# A depleted layer moves inward

Let's follow one layer: the shell of a wire from which the gate has driven the electrons. The wire is n-type, 5 nm in radius, with material values close to those of gallium arsenide, and the gate surrounds it. In our model the shell has a sharp inner edge. Inside it, a share $s$ of the cross-section still conducts.

At a gate voltage $V_g$ of 0.93 V there is no shell. We are at the bottom right corner, $s = 1$. Lower $V_g$, and the difference from 0.93 V becomes available for depletion. The shell thickens, and we climb the solid curve to the left.

Compare two parts of that climb. Emptying the first fifth of the cross-section, from $s = 1$ to 0.8, costs about 23 mV. Now read off the last fifth, from 0.2 to 0. It holds just as many electrons, yet it costs more than twice as much.

Why? Every electron driven out leaves a bare donor, whose field runs outward to the gate. All these fields cross the insulator. The field of a donor deep in the wire must also cross the shell that is already empty, so the deeper the edge, the higher the price.

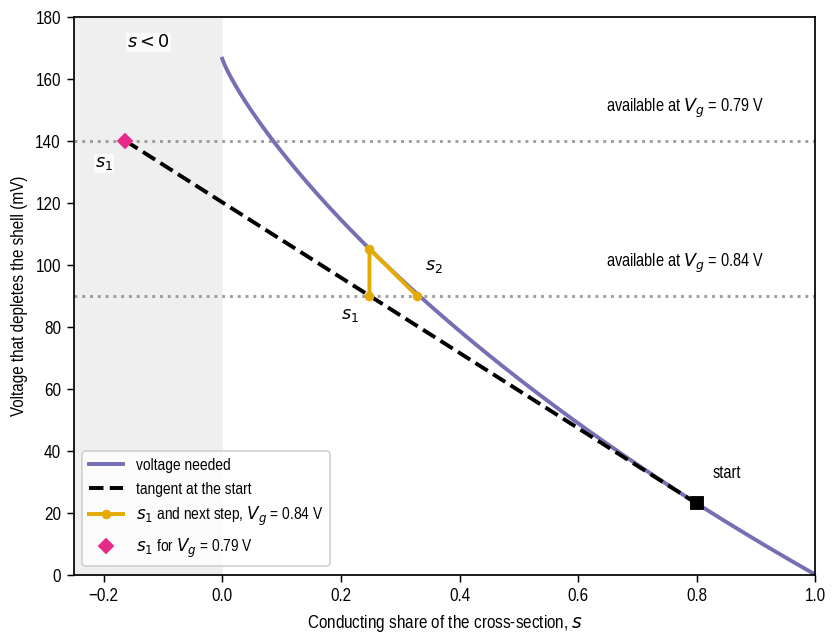

## The computer looks for the edge

Suppose we set $V_g$ and ask where the edge stops. The equation has $s$ both inside and outside a logarithm, so we solve it by Newton's method. We guess $s = 0.8$, the black square, and follow the dashed tangent. Physically, the tangent is a shell that gets all its further growth at the price paid at the square.

Take the lower dotted line, 90 mV. The cheap shell grows too far, to $s_1$. Go up the yellow vertical: a shell that thick really needs about 105 mV, 15 more than we have. The next step uses the steeper local price and moves the edge back outward, to $s_2$, almost on the curve.

Now the upper line, 140 mV. Follow the dashes to the magenta diamond. The shell has used up the whole wire and kept going, into negative area. There the logarithm has no real value, and the calculation stops.

But the wire itself still conducts! Find where the solid curve crosses that upper line. Take the square root of that $s$, multiply by 5 nm, and you have a core about 1.5 nm in radius.

## Start from the thick shell

So where should we begin? Put your finger on the curve at $s = 0.05$, above the upper line. The curve bends upward, so a tangent drawn there lies below it and reaches 140 mV before the curve does. The new $s$ lands between our guess and the answer, and so does every one after it. Begin with a shell that is too thick, and the edge moves outward to its place without ever overshooting.

Cost: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
